Symmetry weights of a state at K in monolayer MoS₂

1. The problem

Model monolayer MoS₂ by Mo atoms at the points T of the lattice spanned by t₁ = L(1, 0) and t₂ = L(1/2, √3/2), with S atoms at equal distances above and below the points T + (t₁ + t₂)/3. Let C be the counterclockwise rotation by 2π/3 about the z axis through the Mo atom at the origin, and σ the reflection z → −z. Both map the crystal onto itself. They commute, and the six products Cⁿσ^q (n = 0, 1, 2; q = 0, 1) form the group C3h. Spin is left out, and an operation R acts by U(R)ψ(r) = ψ(R⁻¹r).

For K = (4π/(3L), 0), the vector CK − K has scalar products −2π with t₁ and 0 with t₂, so it is a reciprocal lattice vector; σ leaves K unchanged. Each U(R) therefore maps Bloch states at K onto Bloch states at K, and it is unitary for the scalar product taken over one cell.

A normalised Bloch state ψ at K, not required to be an energy eigenstate, has the overlaps c(R) = ⟨ψ|U(R)ψ⟩. The following values are made up for the exercise and rounded to two decimals:

c(C) = x₁ + iy₁, with x₁ = −0.18 and y₁ = 0.54
c(σC) = x₂ + iy₂, with x₂ = −0.05 and y₂ = 0.43
c(σ) = u = 0.75

Find the weight of each irreducible representation (irrep) in ψ, with its error, and decide whether ψ can consist of Mo d orbitals alone. At each "Predict", answer before reading on.

2. The great orthogonality theorem

Take a finite group of order h and its inequivalent unitary irreps Dᵃ over the complex numbers, of dimensions d_a. For any d_a × d_b matrix X, form

M = Σ_R Dᵃ(R⁻¹) X Dᵇ(R).

Predict: what is Dᵃ(Q)M for a group element Q?

The first factor becomes Dᵃ(QR⁻¹). Put R = R′Q, so that QR⁻¹ = R′⁻¹. As R runs over the group, so does R′, and Dᵃ(Q)M = M Dᵇ(Q).

Schur's lemmas now apply. A matrix that intertwines two inequivalent irreps is zero, so M = 0 for a ≠ b. A matrix that commutes with a complex irrep is a multiple λ of the unit matrix, which settles the form of M for a = b.

Predict: what fixes λ?

The trace does. Each of the h terms has trace tr X, so λ = (h/d_a) tr X.

Choose X with a 1 in row i, column k, and zeros elsewhere, so that tr X = δ_ik when a = b. Unitarity gives Dᵃ_ji(R⁻¹) = Dᵃ_ij(R)*, where the star means complex conjugation. The (j, l) element of M then yields the theorem:

Σ_R Dᵃ_ij(R)* Dᵇ_kl(R) = (h/d_a) δ_ab δ_ik δ_jl.   (1)

Predict: how many irreps can there be?

Each choice of a, i, j gives a nonzero vector with h components Dᵃ_ij(R). By (1) these vectors are orthogonal, hence independent, so

Σ_a d_a² ≤ h.   (2)

3. The model for the data

With ω = exp(2πi/3), define six distinct one-dimensional irreps of C3h, labelled a = (μ, p):

Dᵃ(Cⁿσ^q) = ω^(−μn) p^q,   μ = 0, +1, −1;   p = ±1.

They reach the bound (2) with h = 6, so the list is complete. The irreps (0, +) and (0, −) are called A′ and A″. The complex conjugate pairs (±1, +) and (±1, −) are called E′ and E″.

The commuting unitary operators U(C) and U(σ) obey U(C)³ = U(σ)² = 1, so ψ splits into orthogonal joint eigenvectors ψ_a, one for each irrep and possibly zero. The unknown weights are w_a = ⟨ψ_a|ψ_a⟩ ≥ 0, and

c(R) = Σ_a w_a Dᵃ(R).   (3)

Predict: do three measured overlaps suffice for six weights?

They do. Normalisation gives c(E) = 1 for the identity E, and unitarity gives c(R⁻¹) = c(R)*. Since C² and σC² are the inverses of C and σC, all six overlaps are known.

4. The inversion

Multiply (3) by Dᵇ(R)* and sum over R. By (1) a single weight survives:

w_b = (1/6) Σ_R Dᵇ(R)* c(R).   (4)

Pair each operation with its inverse and write θ = 2πμ/3:

w(μ, p) = [1 + pu + 2(x₁ + px₂) cos θ − 2(y₁ + py₂) sin θ]/6.   (5)

Predict: which member of the E′ pair has the larger weight?

Because y₁ + y₂ is positive, it is μ = −1. The data give

w(0, +) = 0.2150
w(+1, +) = 0.0500
w(−1, +) = 0.6100
w(0, −) = -0.0017
w(+1, −) = 0.0316
w(−1, −) = 0.0951

Omitting the star in (4) would exchange μ with −μ and so swap the weights within each pair.

Predict: does the negative value of w(0, −) contradict the model?

5. How the errors carry through

Let Δ denote the error of a quantity. Equation (4) is linear, and by (1) the square table Dᵃ(R)/√6 is a unitary matrix. Hence

Σ_a (Δw_a)² = (1/6) Σ_R |Δc(R)|².

Every pattern of errors in the overlaps is thus passed on with its length divided by √6.

Rounding changes each of the five real data by at most ε = 0.005. Adding the magnitudes of the coefficients in (5) gives

|Δw| ≤ (1 + 4|cos θ| + 4|sin θ|) ε/6.

This bound is 5ε/6 = 0.0042 for μ = 0 and (3 + 2√3)ε/6 = 0.0054 for μ = ±1. The negative estimate lies within its bound of zero, so it does not contradict the model. The other five weights exceed their bounds and are therefore nonzero.

The weight w(0, −) is plotted against the reading u, with x₁ = −0.18 and x₂ = −0.05 held fixed, between two lines that mark its rounding bound ±5ε/6. The estimate turns negative above u = 0.74, but zero stays between the bounding lines from u = 0.715 to 0.765. The given u = 0.75 lies in this interval; a reading below it would require a nonzero weight, and one above it would contradict the model.

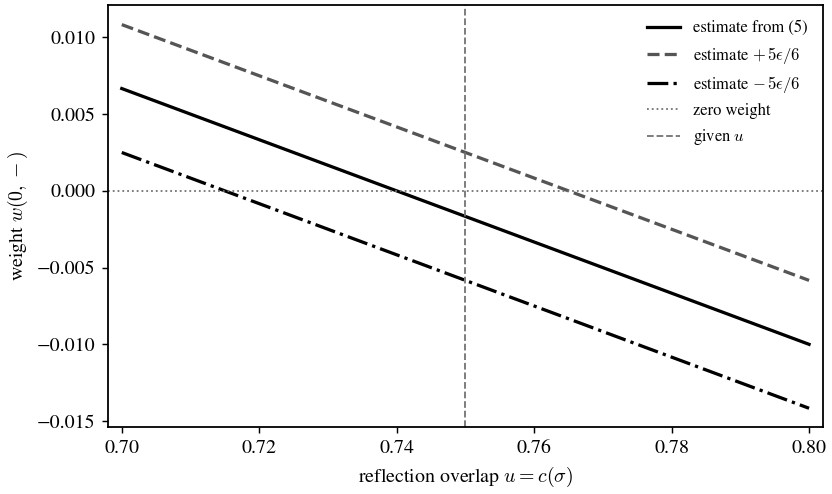

For a statistical error, assume that the five rounding errors are independent and uniform between −ε and ε. Each then has variance s² = ε²/3, so s = 0.0029.

Predict: are the errors of the weights independent too?

Multiply the coefficients of each datum in (5) for two irreps and add. The datum u contributes pp′, and the other four combine through cos θ cos θ′ + sin θ sin θ′:

Cov(w, w′) = (s²/36)[pp′ + 4(1 + pp′) cos(θ − θ′)].   (6)

Each weight has variance s²/4, so its standard deviation is s/2 = 0.0014. Two different weights have covariance −s²/12 for equal p and −s²/36 for opposite p. The errors are thus correlated. Each row of the covariance matrix sums to s²(1/4 − 2/12 − 3/36) = 0, as the fixed sum Σ_a w_a = 1 requires.

6. The orbital content

Take five Mo d orbitals φ_m with a common radial function and angular parts Y₂ₘ ∝ exp(imφ), where φ is the azimuth. Under U(C) they gain the factor ω^(−m), and under U(σ) the factor (−1)^m. Their Bloch sums Σ_T exp(iK·T) φ_m(r − T) gain the same factors, because RK·T and K·T differ by a multiple of 2π.

Predict: which irrep is missing among them?

With μ ≡ m modulo 3, the assignments are

m = 0: (0, +)
m = +2: (−1, +)
m = −2: (+1, +)
m = +1: (+1, −)
m = −1: (−1, −)

The missing irrep is (0, −), whose estimate is compatible with zero. Lowering u and x₂ and raising x₁, each by 0.0020, stays within the rounding, makes w(0, −) vanish and leaves the other weights positive. The data therefore admit a state made of Mo d orbitals alone, with m = +2 as its largest component.

In that model the weights are the squared moduli of the coefficients of the normalised Bloch sums. Their phases do not enter (3) and remain undetermined.

Predict: which data fix the mean value m̄ of m?

The imaginary parts do. Equation (5) gives w(−1, p) − w(+1, p) = (y₁ + py₂)/√3, so

m̄ = 2[w(−1, +) − w(+1, +)] + w(+1, −) − w(−1, −) = (y₁ + 3y₂)/√3.

Its variance is (1 + 9)s²/3 = 10s²/3. Equation (6) gives the same value, as 5s²/2 from the variances of the weights plus 5s²/6 from their covariances. With one standard deviation as the error, the d-orbital model yields

m̄ = 1.057 ± 0.005.